CIRCULAR-ARC UNDERFILL FILLET AT A DIE SIDEWALL
Margin comments on a result for the liquid fillet

The lines under comment:

Liquid underfill fills the corner between the vertical sidewall of a die and a horizontal substrate. It meets both surfaces at the same contact angle θ, with 0 < θ < π/4, and wets the sidewall up to the height H. At vanishing Bond number the cross-section of a long fillet is bounded by a circular arc of radius

R = H / (cos θ − sin θ),

and its area is

A = R² [cos²θ − sin θ cos θ − π/4 + θ], with θ in radians.

1. "Fillet": what is being assumed

The liquid is at rest, before cure, with uniform density ρ and uniform surface tension γ. The gas outside has uniform pressure p_g. Sidewall and substrate are flat and perpendicular. The contact angle θ is measured through the liquid. The upper contact line lies on the flat sidewall, below the top edge of the die, so that the sidewall direction is defined there. The free surface touches the solids at its two contact lines and nowhere else, and it does not cross itself.

"Long" means that the cross-section is the same all along the die edge. The surface is then a cylinder in the geometric sense: its curvature along the edge is zero, and the curvature κ of the cross-section is its whole curvature. The ends of the fillet at the die corners are outside this premise.

The Bond number is Bo = ρgH²/γ, where g is the gravitational acceleration. It is the ratio of the hydrostatic pressure difference ρgH to the capillary pressure scale γ/H. Comments 2 to 9 take Bo → 0. Comment 10 restores gravity.

2. "Height H": measured from where?

H is measured from the substrate surface, not from the lower edge of the die. Between die and substrate there is a gap, and the sidewall ends at the top of it. Extend the sidewall plane down to the substrate and let A count the liquid outside this plane. The liquid in the gap is connected to the fillet. At rest and at Bo → 0, connected liquid has one pressure, so the opening does not alter the pressure behind the free surface. The derivation needs H to be greater than the gap height, so that the upper contact line lies on the sidewall.

3. "Circular": why the surface is an arc

Put the origin O at the corner, x along the substrate away from the die, and y upward. The free surface runs from Q = (W, 0) on the substrate to P = (0, H) on the sidewall. The width W is unknown at this stage.

Follow the surface from Q to P with arc length s, and write its unit tangent as

t = (−cos ψ, sin ψ).

Define κ = dψ/ds. Differentiation gives dt/ds = κ (sin ψ, cos ψ). The vector (sin ψ, cos ψ) is the unit normal pointing into the gas, so κ > 0 means that the centre of curvature lies on the gas side. The Young–Laplace law puts the higher pressure on the side of the centre:

p_g − p_liquid = γκ.

Both pressures are uniform at Bo → 0. Hence κ is constant along the curve, and a plane curve of constant nonzero curvature is a circular arc of radius 1/|κ|.

4. "Contact angle": turning θ into end conditions

At Q the direction along the substrate into the liquid is (−1, 0). The surface leaves Q along t, and the angle between the two directions is ψ. Hence ψ = θ at Q.

At P the direction along the sidewall into the liquid is (0, −1). The surface leaves P along −t = (cos ψ, −sin ψ). The angle condition is therefore sin ψ = cos θ, and −t must point away from the die, so cos ψ > 0. Hence ψ = π/2 − θ at P.

The tangent turns by

α = (π/2 − θ) − θ = π/2 − 2θ.

The end directions alone would also permit α plus a multiple of 2π. A further positive full turn makes the circle cross itself. With a negative total turn, ψ starts at θ and decreases through −θ, where a circular arc has returned to the height of Q and meets the substrate again. Both cases contradict comment 1. The turn is therefore α, which is positive for θ < π/4. It follows that κ > 0, and R = 1/κ.

5. "R = H/(cos θ − sin θ)": and why the two legs are equal

Equal legs need not be assumed. Along the curve, dy = sin ψ ds and dx = −cos ψ ds, while ds = R dψ. Integrating from ψ = θ to ψ = π/2 − θ gives

H = R ∫ sin ψ dψ = R [cos θ − cos(π/2 − θ)] = R (cos θ − sin θ),

W = R ∫ cos ψ dψ = R [sin(π/2 − θ) − sin θ] = R (cos θ − sin θ).

Thus W = H, and the first relation is the stated radius. The equality rests on equal contact angles and on constant κ.

The centre C of the circle lies at distance R from Q along the normal (sin θ, cos θ):

C = (H + R sin θ, R cos θ) = (R cos θ, R cos θ).

Its distance from each solid surface is R cos θ. This distance exceeds H by R sin θ, so the centre is not level with the upper contact line unless θ = 0.

6. "A": which pieces are subtracted

The quadrilateral OQCP contains the liquid and a circular sector on the gas side. The diagonal OC cuts it into two triangles, each with a base H on one solid surface and a height R cos θ. Its area is therefore

H R cos θ = R² cos θ (cos θ − sin θ).

The radii CP and CQ enclose the angle α, because a radius turns together with the tangent. The sector has area

R²α/2 = R² (π/4 − θ).

The liquid is the quadrilateral without the sector:

A = R² [cos²θ − sin θ cos θ − π/4 + θ].

The term θ outside the trigonometric functions comes from the sector area, and the formula R²α/2 requires α in radians.

7. The same area without a drawing

The parametric form of the height is y = R (cos θ − cos ψ), and −dx = R cos ψ dψ. Therefore

A = ∫ y (−dx) = R² ∫ (cos θ − cos ψ) cos ψ dψ,

again from θ to π/2 − θ. The first term gives cos θ (cos θ − sin θ). For the second, the substitution ψ → π/2 − ψ maps the interval onto itself and exchanges cos²ψ with sin²ψ. The two integrals are equal and add up to the interval length α, so each is α/2 = π/4 − θ. This reproduces comment 6.

8. "Below π/4": what happens at the limit

As θ approaches π/4, R grows without bound and the square bracket in A tends to zero. Their product stays finite. To see this, subtract from the triangle OQP the circular segment between chord PQ and arc:

A = H²/2 − (R²/2)(α − sin α).

Since (cos θ − sin θ)² = 1 − sin 2θ = 1 − cos α, division by H² gives

A/H² = 1/2 − f(α), f(α) = (α − sin α) / [2(1 − cos α)].

For small α the numerator of f is α³/6 and the denominator is α², to leading order. Hence f ≈ α/6 and A → H²/2: the surface becomes the straight line PQ.

At the other end, θ → 0 gives R → H and A → (1 − π/4)H², a square of side H without a quarter disc.

Between these limits the area at fixed H increases with θ. Differentiation gives

f′(α) = [2(1 − cos α) − α sin α] / [2(1 − cos α)²].

The numerator equals 4 sin(α/2) cos(α/2) [tan(α/2) − α/2], which is positive for 0 < α < π/2. So f increases with α, and α decreases as θ increases.

Arcs with contact angles of 5°, 20° and 35° are compared here with the straight line PQ, all at Bo → 0 and with lengths divided by the same height H. They share both end points, and with increasing θ the surface moves outward towards the line, so that the liquid area below it grows.

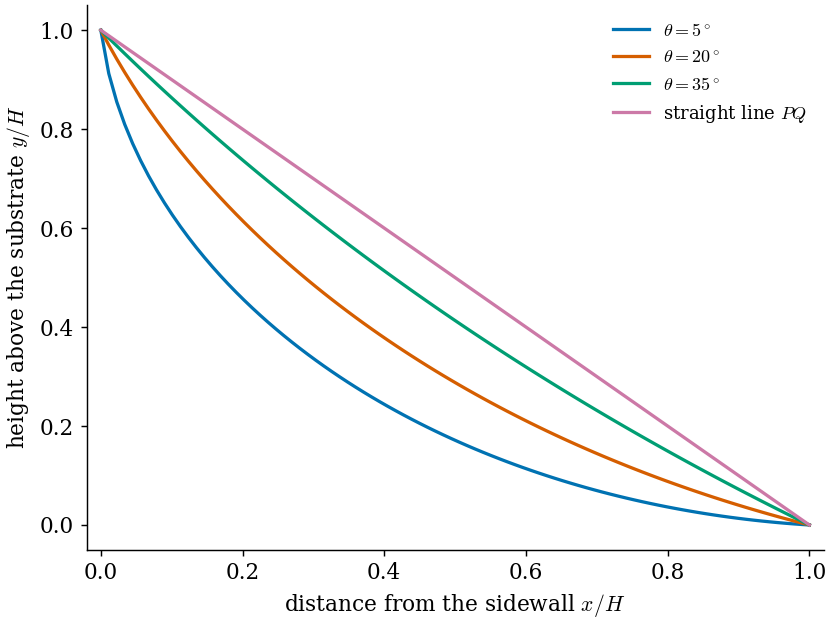

9. What sets H

The premises do not choose the size. Enlarging the whole profile by a factor λ preserves both contact angles and multiplies H and R by λ and A by λ². One further datum fixes the scale. It may be H, the area A, or the pressure difference

p_g − p_liquid = γ/R = γ (cos θ − sin θ)/H.

The liquid pressure is below the gas pressure, because κ > 0.

10. "Low Bond number": low compared with what?

With gravity, the liquid pressure falls by ρgy from the substrate to height y. The Young–Laplace law becomes

κ(y) = K + ρgy/γ,

where K is the curvature at the substrate. The end conditions of comment 4 are unchanged. Write q = cos θ − sin θ, η = y/H and k = KH, and take k > 0 so that ψ increases along the whole surface.

Since sin ψ dψ = κ dy, integration from the substrate gives

cos ψ = cos θ − kη − Bo η²/2.

At η = 1 this must equal sin θ, so k = q − Bo/2. The condition k > 0 therefore means Bo < 2q.

Compare with the arc of the same H, for which cos ψ = cos θ − qη. Gravity raises cos ψ at each height by Bo(η − η²)/2, which is positive between the ends. Now

W/H = ∫ cot ψ dη and A/H² = ∫ η cot ψ dη, from η = 0 to 1,

where the second form follows from ∫ x dy by partial integration. Because cot ψ increases with cos ψ, gravity makes both the width and the area larger at fixed H.

A second relation measures the widening. From cos ψ dψ = −κ dx, integration over the surface gives

q = k W/H + Bo A/H².

Inserting k = q − Bo/2 and rearranging,

W/H − 1 = Bo (1/2 − A/H²) / (q − Bo/2),

where A is the area with gravity. To first order in Bo, the arc value of A may be used on the right:

W/H − 1 ≈ Bo f(α)/q.

Two measures of "low" now separate. The curvature changes between bottom and top by ρgH/γ. Relative to 1/R this is Bo/q, which at fixed Bo increases with θ and approaches 2 at the limit k → 0. The coefficient f(α)/q of the widening tends to √2/6 as θ → π/4, because f ≈ α/6 and q ≈ α/√2. Near π/4 a small Bo thus permits a small first-order change of width even where R no longer describes the local curvature.

11. Numerical illustration

Take a fillet of height H = 300 µm on a silicon die, with θ = 20° on both sidewall and substrate. In radians θ = 0.3491, and q = cos θ − sin θ = 0.5977. The arc radius is

R = H/q = 502 µm.

The square bracket in the area formula equals 0.1253, so

A = 0.0316 mm².

Each millimetre of straight die edge therefore carries 0.0316 mm³ of liquid outside the sidewall plane. The area is 70.2 percent of the straight-sided triangle H²/2.

For the pressure and the effect of gravity, use a model liquid with assumed surface tension 0.03 N/m and assumed density 1600 kg/m³, at g = 9.81 m/s². The liquid in the arc solution lies 59.8 Pa below the gas pressure. The Bond number is 0.0471, and the relative curvature change Bo/q is 0.0788. Evaluating the integrals of comment 10 at the same H gives a substrate width larger by 1.19 percent and an area larger by 1.24 percent than the arc values. These percentages belong to the model liquid; R and A above follow from H and θ in the limit Bo → 0.